\section*{Spinor overlap at equal energy: 300 keV electrons on a carbon film}

\subsection*{Problem}

A beam of electrons with kinetic energy $T=300\,\mathrm{keV}$ and current $I=10\,\mathrm{nA}$ falls at normal incidence on a carbon film of thickness $t=10\,\mathrm{nm}$. A detector at the scattering angle $\theta=120^\circ$ subtends the solid angle $\Delta\Omega=0.01\,\mathrm{sr}$ and counts every electron that reaches it. Take the cross section as constant over this aperture.

The film is represented by a model: atoms of nuclear charge number $Z=6$ at an assumed number density $n_a=100\,\mathrm{nm^{-3}}$, each a fixed source of the potential energy
\begin{equation}\label{eq:V}
V(r)=-\frac{Z\alpha_f\hbar c}{r}\,e^{-r/a},
\end{equation}
with an assumed screening length $a=25\,\mathrm{pm}$. Treat $V$ in first order (first Born approximation), let each electron scatter at most once, and add the intensities from different atoms. The constants are $mc^2=511.0\,\mathrm{keV}$, $\hbar c=197.3\,\mathrm{keV\,pm}$, the inverse fine-structure constant $1/\alpha_f=137.04$ and the elementary charge $e=1.602 \times 10^{-19}\,\mathrm{C}$.

\begin{enumerate}
\item[(a)] Find the overlap of the incoming and outgoing spinors with and without helicity flip, and its spin-averaged square $S$.
\item[(b)] Find the differential cross section and the count rate.
\item[(c)] Find $S$ at backscattering, and the kinetic energy at which this value would fall to $S_*=0.01$.
\item[(d)] For a beam of positive helicity, find the fraction of detected electrons with flipped helicity and the direction of their spin.
\end{enumerate}

\subsection*{Solution}

\paragraph{Conventions and kinematics.}
The free Hamiltonian is $H_0(\mathbf p)=c\,\boldsymbol\alpha\cdot\mathbf p+\beta mc^2$, in the Dirac representation
\begin{equation}
\boldsymbol\alpha=\begin{pmatrix}0&\boldsymbol\sigma\\ \boldsymbol\sigma&0\end{pmatrix},\qquad
\beta=\begin{pmatrix}1&0\\0&-1\end{pmatrix},
\end{equation}
where $\boldsymbol\sigma$ are the Pauli matrices. The energy $E$ includes the rest energy, and $E^2=p^2c^2+m^2c^4$. For the beam,
\begin{align}
E&=T+mc^2=811.0\,\mathrm{keV}, &
pc&=\sqrt{T(T+2mc^2)}=629.8\,\mathrm{keV},\\
\frac1\gamma&=\frac{mc^2}{E}=0.6301, &
\frac vc&=\frac{pc}{E}=0.7765.
\end{align}

\paragraph{Where the helicity sits in the spinor.}
Let $\chi_\lambda(\hat{\mathbf p})$ be a unit two-spinor with $\boldsymbol\sigma\cdot\hat{\mathbf p}\,\chi_\lambda=\lambda\chi_\lambda$, where $\lambda=\pm1$ labels the helicity. The lower half of the equation $H_0u=Eu$ makes the lower two-spinor equal to $c\,\boldsymbol\sigma\cdot\mathbf p/(E+mc^2)$ times the upper one. On $\chi_\lambda$ this operator is the number $\lambda pc/(E+mc^2)$. With $pc=\sqrt{E+mc^2}\sqrt{E-mc^2}$, the solution is
\begin{equation}\label{eq:u}
u_\lambda(\mathbf p)=\begin{pmatrix}\sqrt{E+mc^2}\;\chi_\lambda(\hat{\mathbf p})\\[2pt] \lambda\sqrt{E-mc^2}\;\chi_\lambda(\hat{\mathbf p})\end{pmatrix},
\qquad u_{\lambda'}^\dagger(\mathbf p)u_\lambda(\mathbf p)=2E\,\delta_{\lambda'\lambda}.
\end{equation}
The helicity thus appears twice: in the two-spinor, and as the relative sign of the two halves.

\paragraph{Why the dagger, the $2E$ and the equal energies.}
A plane wave holding one electron in a volume $L^3$ is $u_\lambda e^{i\mathbf p\cdot\mathbf r/\hbar}/\sqrt{2EL^3}$. The potential is static, so the golden rule connects states with $E'=E$, which means $|\mathbf p'|=|\mathbf p|$. An electrostatic potential energy enters the Hamiltonian as $V$ times the unit matrix, so no Dirac matrix stands between the spinors. The matrix element separates into a spatial and a spinor factor:
\begin{equation}\label{eq:me}
\langle\mathbf p'\lambda'|V|\mathbf p\lambda\rangle=\frac{\tilde V(q)}{L^3}\,M_{\lambda'\lambda},\qquad
M_{\lambda'\lambda}=\frac{u_{\lambda'}^\dagger(\mathbf p')u_\lambda(\mathbf p)}{2E}.
\end{equation}
Here $\tilde V(q)=\int V e^{-i\mathbf q\cdot\mathbf r}\,d^3r$ and $\hbar\mathbf q=\mathbf p'-\mathbf p$, so that $\hbar q=2p\sin(\theta/2)$. The overlap $M$ is a pure number, and the $2E$ in it comes from the normalisation of the two waves.

\paragraph{Where the mass factor comes from.}
Insert \eqref{eq:u} into \eqref{eq:me}. Because the energies are equal, the square roots multiply in identical pairs:
\begin{equation}\label{eq:fac}
M_{\lambda'\lambda}=\frac{(E+mc^2)+\lambda'\lambda\,(E-mc^2)}{2E}\;\chi_{\lambda'}^\dagger(\hat{\mathbf p}')\chi_\lambda(\hat{\mathbf p}).
\end{equation}
For $\lambda'=\lambda$ the contributions of the upper and lower halves add, and the prefactor is $1$. For $\lambda'=-\lambda$ they subtract, and it is $mc^2/E=1/\gamma$. Replacing $u^\dagger$ by $\bar u=u^\dagger\beta$ would reverse the sign of the lower contribution and interchange these two prefactors.

\paragraph{Where the half angle comes from.}
Choose $\hat{\mathbf p}$ along $z$ and $\hat{\mathbf p}'=(\sin\theta,0,\cos\theta)$, with $0\le\theta\le\pi$. The incoming two-spinors are the columns $(1,0)^{\mathsf T}$ and $(0,1)^{\mathsf T}$. The rotation $e^{-i\theta\sigma_y/2}$ carries them into the outgoing ones,
\begin{equation}\label{eq:chi}
\chi_+(\hat{\mathbf p}')=\begin{pmatrix}\cos(\theta/2)\\ \sin(\theta/2)\end{pmatrix},\qquad
\chi_-(\hat{\mathbf p}')=\begin{pmatrix}-\sin(\theta/2)\\ \cos(\theta/2)\end{pmatrix}.
\end{equation}
With rows $\lambda'=+,-$ and columns $\lambda=+,-$, equation \eqref{eq:fac} becomes
\begin{equation}\label{eq:M}
M=\begin{pmatrix}\cos(\theta/2)&\gamma^{-1}\sin(\theta/2)\\ -\gamma^{-1}\sin(\theta/2)&\cos(\theta/2)\end{pmatrix}.
\end{equation}
Another choice of phases for the two-spinors multiplies rows and columns by phase factors and leaves the moduli unchanged:
\begin{equation}\label{eq:mod}
|M_{\mathrm{same}}|=\cos\frac\theta2,\qquad |M_{\mathrm{flip}}|=\frac{mc^2}{E}\sin\frac\theta2 .
\end{equation}

\paragraph{What is averaged and what is summed.}
The two final helicities are orthogonal states and the detector accepts both, so their squared amplitudes are summed. The two initial helicities of an unpolarised beam each have weight $1/2$. Using $\gamma^{-2}=1-v^2/c^2$,
\begin{equation}\label{eq:S}
S=\frac12\sum_{\lambda',\lambda}|M_{\lambda'\lambda}|^2
=\cos^2\frac\theta2+\frac1{\gamma^2}\sin^2\frac\theta2
=1-\frac{v^2}{c^2}\sin^2\frac\theta2 .
\end{equation}
The columns of \eqref{eq:M} are orthogonal and of equal length, so $M^\dagger M$ is $S$ times the unit matrix. Every incoming spin state therefore gives the same sum over final helicities: in first order the count rate is independent of the beam polarisation.

\paragraph{The same result without a spin basis.}
Since $H_0^2=E^2$, the matrix $(E+H_0)/2E$ projects on the positive-energy spinors. Hence $\sum_\lambda u_\lambda u_\lambda^\dagger=E+H_0(\mathbf p)$, and the double sum is a trace. The matrices $\alpha_i$, $\beta$ and $\alpha_i\beta$ are traceless, while $\operatorname{Tr}\alpha_i\alpha_j=4\delta_{ij}$ and $\operatorname{Tr}\beta^2=4$. This gives
\begin{equation}
S=\frac{\operatorname{Tr}\big[(E+H_0(\mathbf p'))(E+H_0(\mathbf p))\big]}{8E^2}
=\frac{E^2+m^2c^4+p^2c^2\cos\theta}{2E^2}.
\end{equation}
Substituting $m^2c^4=E^2-p^2c^2$ and $1-\cos\theta=2\sin^2(\theta/2)$ returns \eqref{eq:S}.

\paragraph{Answer to (a).}
At $\theta=120^\circ$, equations \eqref{eq:mod} and \eqref{eq:S} give
\begin{equation}
|M_{\mathrm{same}}|=0.500,\qquad |M_{\mathrm{flip}}|=0.546,\qquad
S=0.250+0.298=0.548.
\end{equation}

\paragraph{From the overlap to a cross section.}
For one final helicity, the number of states per unit energy in $d\Omega$ is $L^3p^2(dp/dE)\,d\Omega/(2\pi\hbar)^3$, with $dp/dE=1/v$. Multiply it by $2\pi/\hbar$ and by the squared modulus of \eqref{eq:me}, and divide by the incident flux $v/L^3$. The volume cancels, and $p/v=E/c^2$. After the spin sum,
\begin{equation}\label{eq:gold}
\frac{d\sigma}{d\Omega}=\left(\frac{E\,\tilde V(q)}{2\pi\hbar^2c^2}\right)^2S .
\end{equation}
The angular integration in the Fourier transform of \eqref{eq:V} leaves
\begin{equation}
\tilde V(q)=-\frac{4\pi Z\alpha_f\hbar c}{q}\int_0^\infty e^{-r/a}\sin qr\,dr=-\frac{4\pi Z\alpha_f\hbar c}{q^2+a^{-2}} .
\end{equation}
Introduce the two energies $Q=\hbar cq=2pc\sin(\theta/2)$ and $W=\hbar c/a$. Then \eqref{eq:gold} reads
\begin{equation}\label{eq:sig}
\frac{d\sigma}{d\Omega}=f^2S,\qquad f=\frac{2Z\alpha_f\hbar c\,E}{Q^2+W^2},
\end{equation}
where $f$ is a length. For $a\to\infty$, $f^2$ becomes the Rutherford expression $[Z\alpha_f\hbar c/(2pv\sin^2(\theta/2))]^2$. The shape of the potential enters through $f$, and the spinors enter through $S$, which contains neither $Z$ nor $a$.

\paragraph{Answer to (b).}
With $Z\alpha_f\hbar c=8.640\,\mathrm{keV\,pm}$,
\begin{equation}
f=\frac{2\,(8.640\,\mathrm{keV\,pm})\,(811.0\,\mathrm{keV})}{(1091\,\mathrm{keV})^2+(7.89\,\mathrm{keV})^2}=11.78\,\mathrm{fm},
\end{equation}
so that
\begin{equation}
\frac{d\sigma}{d\Omega}=(138.7\,\mathrm{fm^2/sr})\times0.5478=76.0\,\mathrm{fm^2/sr}.
\end{equation}
Screening lowers the unscreened value by the fraction $1-Q^4/(Q^2+W^2)^2$, here $0.010$ percent. The beam delivers $I/e=6.24 \times 10^{10}\,\mathrm{s^{-1}}$ electrons, and the model film presents $n_at=1.00 \times 10^{-9}\,\mathrm{fm^{-2}}$ atoms. The model's count rate is
\begin{equation}\label{eq:rate}
\dot N=\frac Ie\,n_at\,\frac{d\sigma}{d\Omega}\,\Delta\Omega=47.4\,\mathrm{s^{-1}}.
\end{equation}
Without the factor $S$ it would be $86.6\,\mathrm{s^{-1}}$.

\paragraph{How much of the beam the film removes.}
Equation \eqref{eq:rate} uses the same current at every depth. Since $S\le1$ and $d\Omega=4\pi\,d[\sin^2(\theta/2)]$ after integration over the azimuth, \eqref{eq:sig} bounds the total cross section:
\begin{equation}
\sigma\le\int f^2\,d\Omega=\frac{4\pi\,(2Z\alpha_f\hbar c\,E)^2}{W^2\,(4p^2c^2+W^2)}=25.0\,\mathrm{pm^2}.
\end{equation}
The fraction of the beam scattered in crossing the model film, $n_at\sigma$, is therefore at most $2.5$ percent.

\paragraph{Why backscattering needs a flip.}
Both halves of \eqref{eq:u} carry the same two-spinor, so the incoming spinor is an eigenvector of the Hermitian matrix $\Sigma_z=\operatorname{diag}(\sigma_z,\sigma_z)$ with eigenvalue $\lambda$. At $\theta=\pi$ the outgoing momentum points along $-z$, and the outgoing spinor has the eigenvalue $-\lambda'$. Eigenvectors with different eigenvalues are orthogonal, so the overlap vanishes unless $\lambda'=-\lambda$. The spin component along $z$ is conserved while the momentum reverses, which explains the zero of $\cos(\theta/2)$ at every energy.

\paragraph{Why a flip needs a mass.}
The chirality matrix exchanges the upper and lower halves of a spinor. The components of chirality $\pm1$ are thus the sum and the difference of the halves, divided by $\sqrt2$. Squaring shows that $(\sqrt{E+mc^2}\pm\sqrt{E-mc^2})/\sqrt2=\sqrt{E\pm pc}$, so these components of \eqref{eq:u} are
\begin{equation}
\sqrt{E+\lambda pc}\;\chi_\lambda\qquad\text{and}\qquad\sqrt{E-\lambda pc}\;\chi_\lambda .
\end{equation}
The change of basis is unitary, so the overlap is a sum of two products of components of equal chirality. For opposite helicities each product pairs $\sqrt{E+pc}$ with $\sqrt{E-pc}$, and the sum is $2\sqrt{E^2-p^2c^2}=2mc^2$ times the two-spinor overlap. As $mc^2/E\to0$, each helicity is left with a single chirality, and $M_{\mathrm{flip}}$ tends to zero. At $\theta=\pi$ both channels are then closed:
\begin{equation}\label{eq:back}
S(\pi)=\left(\frac{mc^2}{E}\right)^2\longrightarrow0 .
\end{equation}

\paragraph{Answer to (c).}
At $T=300\,\mathrm{keV}$, equation \eqref{eq:back} gives $S(\pi)=0.397$, all of it from the flip channel. Setting $S(\pi)=S_*$ and solving for the kinetic energy,
\begin{equation}
T_*=mc^2\left(\frac1{\sqrt{S_*}}-1\right)=4.60\,\mathrm{MeV}.
\end{equation}

\paragraph{How a helicity flip differs from a turn of the spin.}
Define the spin direction as that of the upper two-spinor, which describes the spin in the rest frame reached by a boost along the momentum. For incoming $\lambda=+1$, the first column of \eqref{eq:M} gives the outgoing state. Normalise this column by introducing an angle $\delta$ with
\begin{equation}
\cos\frac\delta2=\frac{\cos(\theta/2)}{\sqrt S},\qquad \sin\frac\delta2=\frac{\sin(\theta/2)}{\gamma\sqrt S}.
\end{equation}
By \eqref{eq:chi} and the addition theorems, the outgoing two-spinor is
\begin{equation}
\cos\frac\delta2\;\chi_+(\hat{\mathbf p}')-\sin\frac\delta2\;\chi_-(\hat{\mathbf p}')
=\begin{pmatrix}\cos[(\theta-\delta)/2]\\ \sin[(\theta-\delta)/2]\end{pmatrix}.
\end{equation}
The spin stays in the scattering plane, turns through $\theta-\delta$ in the same sense as the momentum, and lags behind it by $\delta$, where $\tan(\delta/2)=\gamma^{-1}\tan(\theta/2)$. For $\gamma\to1$ one has $\delta\to\theta$: the spin keeps its direction, and the flip amplitude $\sin(\theta/2)$ expresses the change of the axis to which helicity refers. For $\gamma\to\infty$ at fixed $\theta<\pi$ one has $\delta\to0$, and the spin follows the momentum.

\paragraph{Answer to (d).}
The fraction with flipped helicity is
\begin{equation}
\frac{|M_{\mathrm{flip}}|^2}{S}=\sin^2\frac\delta2=0.544,
\end{equation}
or $25.8\,\mathrm{s^{-1}}$ of the model's count rate. The two channels are equally strong where $\tan(\theta/2)=\gamma$, at $\theta=115.6^\circ$. The detector lies beyond this angle, so flipped electrons are the majority. Their state combines coherently with the unflipped one into a spin that has turned through $\theta-\delta=25.0^\circ$ from the beam axis and makes the angle $\delta=95.0^\circ$ with the outgoing momentum. This is the spin direction of the detected electrons.

The split of $S$ into the two helicity channels of \eqref{eq:mod} is plotted against the scattering angle at $T=300\,\mathrm{keV}$. The unflipped part $\cos^2(\theta/2)$ falls from $1$ to zero while the flipped part $\gamma^{-2}\sin^2(\theta/2)$ rises, and they cross at $115.6^\circ$, just short of the detector at $120^\circ$. At backscattering only the flip channel is left, so their sum $S$ ends at $1/\gamma^2=0.397$.

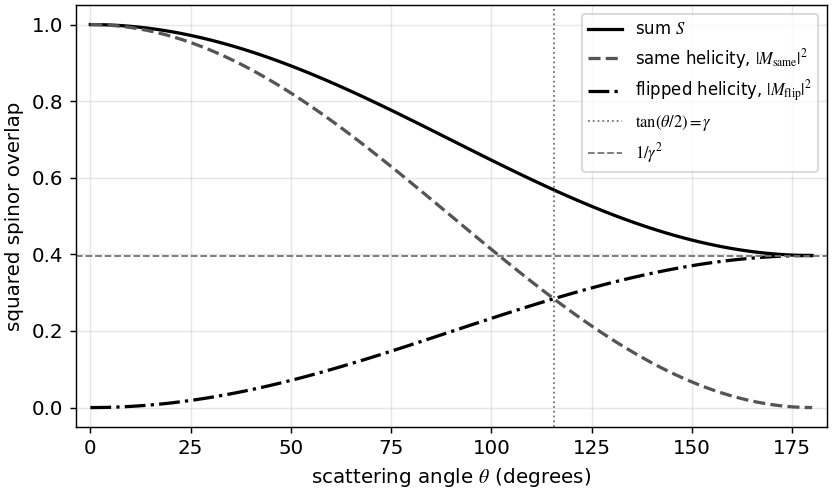

\paragraph{Premises of the results.}
Equations \eqref{eq:mod}, \eqref{eq:S} and \eqref{eq:back} hold for free positive-energy Dirac spinors with $|\mathbf p'|=|\mathbf p|$. Reading them as scattering amplitudes and probabilities adds the premises of a fixed electrostatic source and of first order in $V$. The count rate further rests on single scattering from independent atoms and on the assumed values of $n_a$ and $a$.